# Placing the Fermi level of a tunnel-junction electrode

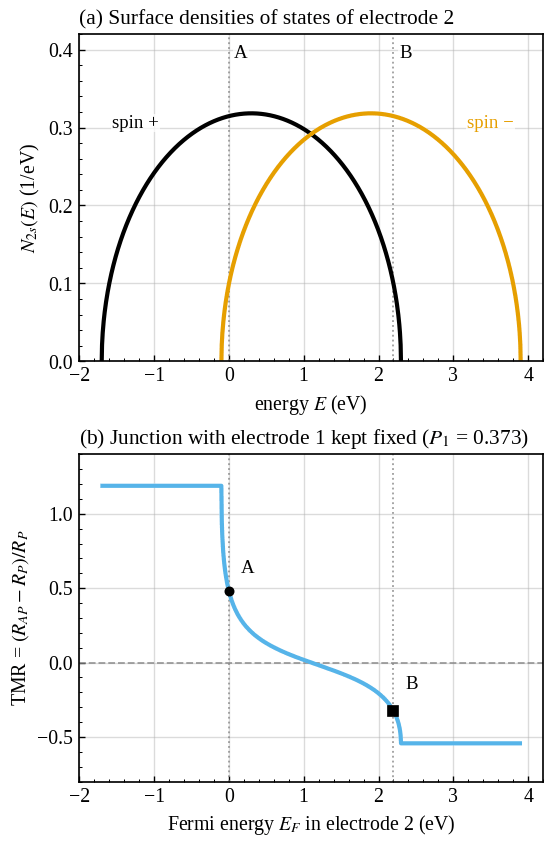

**Figure 1.** Magnetoresistance of a model tunnel junction as the Fermi energy of one electrode is varied. (a) Surface densities of states $N_{2+}$ (black) and $N_{2-}$ (orange) of electrode 2, a semi-infinite chain with one orbital per site and exchange-split bands. (b) Tunnelling magnetoresistance (TMR) from Julliere's formula, where $R_P$ and $R_{AP}$ are the resistances for parallel and antiparallel magnetizations. Electrode 1 is kept fixed, with surface spin polarization $P_1=0.373$. Dotted lines mark the same two Fermi energies, A and B, in both panels. The formula assumes a weak, spin-conserving link between single surface sites, equal for both spins, at zero temperature and vanishing bias.

## Large signal with a safe margin

For a junction that must switch strongly, the Fermi level of electrode 2 belongs just below the onset of the orange band in Fig. 1a. Two criteria select this place. The first is the TMR, which reaches its upper plateau there. The second is the absolute change in conductance,

$$G_P-G_{AP}\propto (N_{1+}-N_{1-})(N_{2+}-N_{2-}),$$

where $G=1/R$ and all densities are taken at the Fermi energy. With electrode 1 and the link fixed, this change follows the vertical distance between the black and orange curves, which is greatest at the onset itself.

The penalties for missing the onset are very unequal. Above it, the orange density rises steeply: by A the TMR has fallen to about 0.48, only 40% of its plateau value, and the conductance change has lost roughly a third. Below it, the black curve is close to its broad maximum. A setback of 0.2 eV lowers the black density only from about 0.31 to 0.30 eV$^{-1}$, so it costs some 3% of the conductance change and none of the TMR. We therefore recommend this setback as the design value. It is nearly eight times the thermal energy at room temperature (0.026 eV), and it keeps the orange band out of a bias window that is small compared with 0.2 eV. Spin-flip processes, which the model omits, could still reduce the signal.

Moving the level deeper brings no further gain in TMR. On the plateau electrode 2 offers only one spin, so its density cancels from the resistance ratio, leaving $R_{AP}/R_P=N_{1+}/N_{1-}\approx2.2$. A higher plateau requires a more strongly polarized electrode 1.

## Choosing which state conducts better

If the antiparallel state should have the lower resistance, the corresponding setting is 0.2 eV above the upper edge of the black band. The lower plateau in Fig. 1b looks like a weaker effect only because the TMR is normalized to $R_P$, which is now the larger resistance. Reading its height and forming $R_P/R_{AP}=1/(1+\mathrm{TMR})$ again gives about 2.2. The two densities are mirror images about their crossing, so moving the Fermi level to the mirrored energy exchanges the roles of the spins and inverts the resistance ratio. The choice between the plateaus therefore fixes the polarity of the switch without sacrificing contrast or conductance change.

A contact meant to ignore the magnetization calls for the opposite choice: the Fermi level at the crossing of the two densities. There the TMR vanishes, while the summed density of electrode 2 is at its maximum, which favours a low contact resistance. This setting is also tolerant, since a shift of half an electronvolt in either direction produces a TMR of only about 0.1 in magnitude.